Lecturer: Here is the problem. Model the valence electrons of aluminium as a homogeneous electron gas at zero temperature, with an assumed density parameter rₛ = 2.1. The results will belong to this model. The density is n = 3/[4π(rₛa₀)³], with a₀ = 0.05292 nm. Set ħ = 1, so that frequencies are energies, and let e² = 1.440 eV nm be the squared electron charge divided by 4πε₀. The band ε_k = k²/2m, with 1/(2m) = 0.03810 eV nm², is filled with both spins up to k_F. Its bottom is the energy zero, and the background cancels the Hartree term. Assume a screened interaction with one undamped plasmon:

W(q,ω) = v_q + 2ω_q g_q²/(ω² − ω_q²),
v_q = 4πe²/q², g_q² = v_q ω_p²/(2ω_q),
ω_q = ω_p + q²/2m, ω_p² = 4πne²/m.

(a) Derive the cumulant Green function and its spectrum from the G₀W₀ self-energy.
(b) Find the energies and weights of the quasiparticle and three satellites at k = 0.
(c) Compare with Dyson's equation.
(d) Find the quasiparticle weight at k_F.

Student: The self-energy already gives a Green function through Dyson's equation. What is left to derive?

Lecturer: A different continuation of the same first-order term. Convolving the free propagator G₀ with W gives the static exchange Σₓ from v_q and a correlation part Σ_c from the plasmon. With k′ the length of the vector k + q and θ the step function, the retarded Σ_c is

S(u) ≡ Σ_c(k, ε_k + u) = ∫dω β(ω)/(u − ω + i0),  (1)

β(ω) = ∫d³q/(2π)³ g_q² [θ(k_F − k′) δ(ω − ε_k′ + ε_k + ω_q) + θ(k′ − k_F) δ(ω − ε_k′ + ε_k − ω_q)].  (2)

The first term describes a hole plus a plasmon, the second an electron plus a plasmon. The variable ω runs over the whole real axis, and β(ω) = |Im Σ_c(k, ε_k + ω)|/π. Now write the retarded Green function as

G(t) = G₀(t) exp[−iΣₓt + C(t)], G₀(t) = −iθ(t) exp(−iε_k t).

Student: That merely defines C. Where is the approximation?

Lecturer: In keeping C to first order in W, which is our premise. We fix it by matching G to G₀ + G₀ΣG₀. In time, Σ_c is −iθ(t)∫dω β(ω) exp[−i(ε_k + ω)t]. If it acts for a duration τ, its starting time ranges over an interval of length t − τ. The convolution G₀Σ_cG₀, divided by G₀(t), is therefore

C(t) = −∫dω β(ω) ∫₀ᵗ dτ (t − τ) exp(−iωτ)
= ∫dω β(ω) [exp(−iωt) + iωt − 1]/ω².  (3)

The instantaneous exchange gives −iΣₓt in the same way.

Student: That 1/ω² looks dangerous, and I see no reason for the spectrum to be positive.

Lecturer: Suppose that β vanishes around ω = 0, as we shall verify at k = 0 and k_F. Define f = β/ω² and use (1):

N = ∫f dω = −S′(0), Δ = −∫ωf dω = S(0).

Then C = −N − iΔt + ∫dω f(ω) exp(−iωt). Take G(E) = ∫dt exp(iEt) G(t). Since C(−t) is the complex conjugate of C(t), the spectral function A = −Im G/π is an integral over all times:

A(E) = ∫dt/(2π) exp[i(E − ε_k − Σₓ)t + C(t)].

Expanding in powers of f, with ∗ for convolution, gives

A(E_qp + u) = Z [δ(u) + f(u) + (f∗f)(u)/2! + …],  (4)
E_qp = ε_k + Σₓ + Σ_c(k, ε_k),
Z = exp(−N) = exp(∂Σ_c/∂E), taken at E = ε_k.

Every term is non-negative. The convolution of j factors f has area Nʲ, so the total weight is Z exp(N) = 1. Its first moment is jNʲ⁻¹(−Δ), so the mean of u is −Δ. The first moment of A is thus E_qp − Δ = ε_k + Σₓ.

Student: Shouldn't the self-energy be evaluated at the quasiparticle energy itself?

Lecturer: Not under our premise. The term of (3) linear in t is −iΔt, and Δ is the on-shell value, at E = ε_k. Iterating the energy would add higher orders in W to the exponent.

For part (b), the data give

n = 174 nm⁻³,
k_F = (3π²n)^(1/3) = 17.27 nm⁻¹,
E_F = k_F²/2m = 11.36 eV,
ω_p = 15.49 eV.

Introduce q₀ = √(2mω_p) = 20.16 nm⁻¹ and the pure numbers x = q/q₀, x_F = k_F/q₀ = 0.857 and λ = e²q₀/(πω_p) = 0.597. With μ the cosine of the polar angle of q, measured from k,

g_q² d³q/(2π)³ = (λω_p²/2) dx dμ/(1 + x²).  (5)

At k = 0 we have k′ = q. The hole term of (2) then sits at ω = ε_q − ω_q = −ω_p for every q < k_F. The electron term sits at ω = ω_p(1 + 2x²), with x > x_F. So β vanishes around zero, and the hole term contributes N₋δ(ω + ω_p) to f, where

N₋ = λ arctan x_F = 0.423.

With s = u/ω_p < 1, equation (1) becomes

S/ω_p = N₋/(1 + s) − λK(1 − s),  (6)

K(c) = ∫dx/[(1 + x²)(c + 2x²)] from x_F to ∞
= [arctan(1/x_F) − √(2/c) arctan(√(c/2)/x_F)]/(c − 2).

The electron term adds N₊ = −λK′(1) = 0.0163 to N, and K(1) = 0.113. Hence

Z = exp(−N₋ − N₊) = 0.645,
Δ = ω_p[N₋ − λK(1)] = 5.50 eV.

Exchange is minus the integral of v_q d³q/(2π)³ over the Fermi sphere:

Σₓ = −2e²k_F/π = -15.83 eV,
E_qp = Σₓ + Δ = -10.33 eV.

In (4), the convolutions of the hole term with itself give lines at E_qp − jω_p with weights ZN₋ʲ/j!:

Quasiparticle: -10.33 eV, weight 0.645
First satellite: -25.82 eV, weight 0.272
Second satellite: -41.31 eV, weight 0.0576
Third satellite: -56.80 eV, weight 0.00811

The whole series carries exp(−N₊) = 0.984. The rest lies in continua that contain the electron term.

Student: You rigged that spacing. The plasmon disperses, so why should the lines be sharp and ω_p apart?

Lecturer: It does rest on the assumed dispersion. At k = 0 the band energy q²/2m of the hole cancels the q²/2m of the plasmon. At other k the hole term lies at ω = k·q/m − ω_p, so each satellite spreads into a band.

Student: Dyson's equation has the same input. Surely it gives the same satellites.

Lecturer: That is part (c). To put both quasiparticles at the same energy, shift the band inside the self-energy, with its Fermi level, rigidly by Σₓ + Δ. This leaves β unchanged. With u = E − E_qp, Dyson's equation reads

1/G = u − S(u) + S(0).

The zero at u = 0 has weight 1/(1 + N) = 0.695. Wherever β vanishes, the slope 1 − S′(u) is positive by (1), so there is no zero between −ω_p and 0. Below −ω_p, 1/G rises from −∞ to +∞ and crosses zero once. That pole is the plasmaron. By (6) it obeys

s = N₋/(1 + s) − N₋ − λ[K(1 − s) − K(1)].

The root is s = −1.42. Dyson's equation thus gives a single satellite 21.96 eV below the quasiparticle, between the first two cumulant satellites.

The plot below compares the two spectra at k = 0 and rₛ = 2.1 on a logarithmic scale, with the continua left out and each line drawn, for display only, as a Lorentzian of half-width 1 eV. The cumulant curve shows the quasiparticle and the three satellites of part (b), spaced by ω_p and falling in weight. The Dyson curve, whose poles carry the weights 1/[1 − S′(u)], has nearly the same quasiparticle peak but only the plasmaron below it, at -32.3 eV.

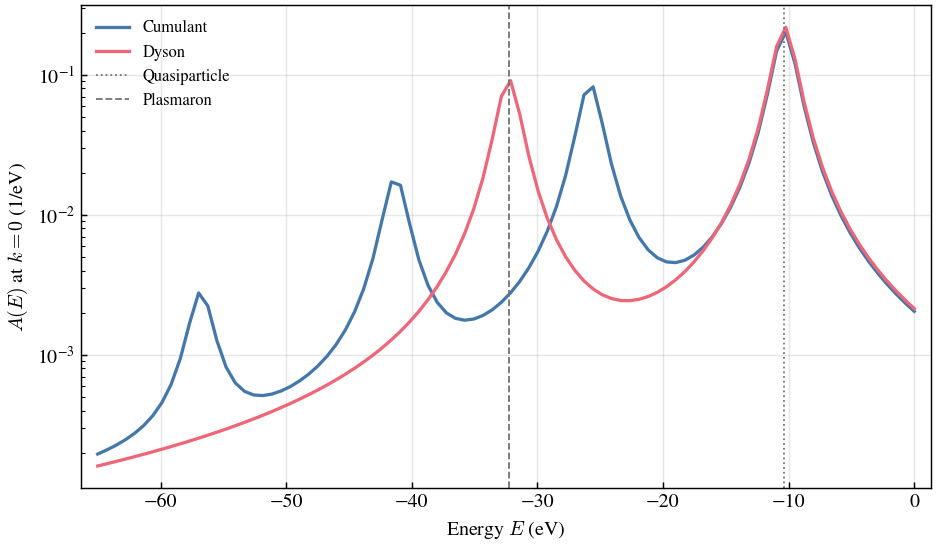

Student: Then where has the plasmaron gone in the cumulant?

Lecturer: It is a zero of the Dyson denominator, and (4) has no such denominator. The sharp lines of (4) lie at sums of the discrete energies in β, here whole multiples of −ω_p.

To see why the plasmaron lies farther out than the first satellite, drop the electron term. The root becomes s = −(1 + N₋), with weight N₋/(1 + N₋). Their product is −N₋, which is also the mean of s in the cumulant series. One Dyson pole has to supply the first moment that the cumulant shares among all its satellites.

Student: And at k_F? The gap in β might close there.

Lecturer: It stays open. The difference ε_k′ − E_F is negative in the hole term and positive in the electron term, so in both

|ω| = ω_q + |ε_k′ − E_F| ≥ ω_p.

Since ε_k′ − E_F = ω_p(x² + 2x_F xμ), equation (5) gives

N(k_F) = (λ/2) ∫₀^∞ dx/(1 + x²) ∫₋₁¹ dμ/(1 + x² + |x² + 2x_F xμ|)².

Numerical integration yields N(k_F) = −∂Σ_c/∂E = 0.239. The answer to (d) is

Z(k_F) = exp(∂Σ_c/∂E) = 0.787.

Dyson's equation, with the band now shifted by the on-shell self-energy at k_F, gives 1/[1 + N(k_F)] = 0.807.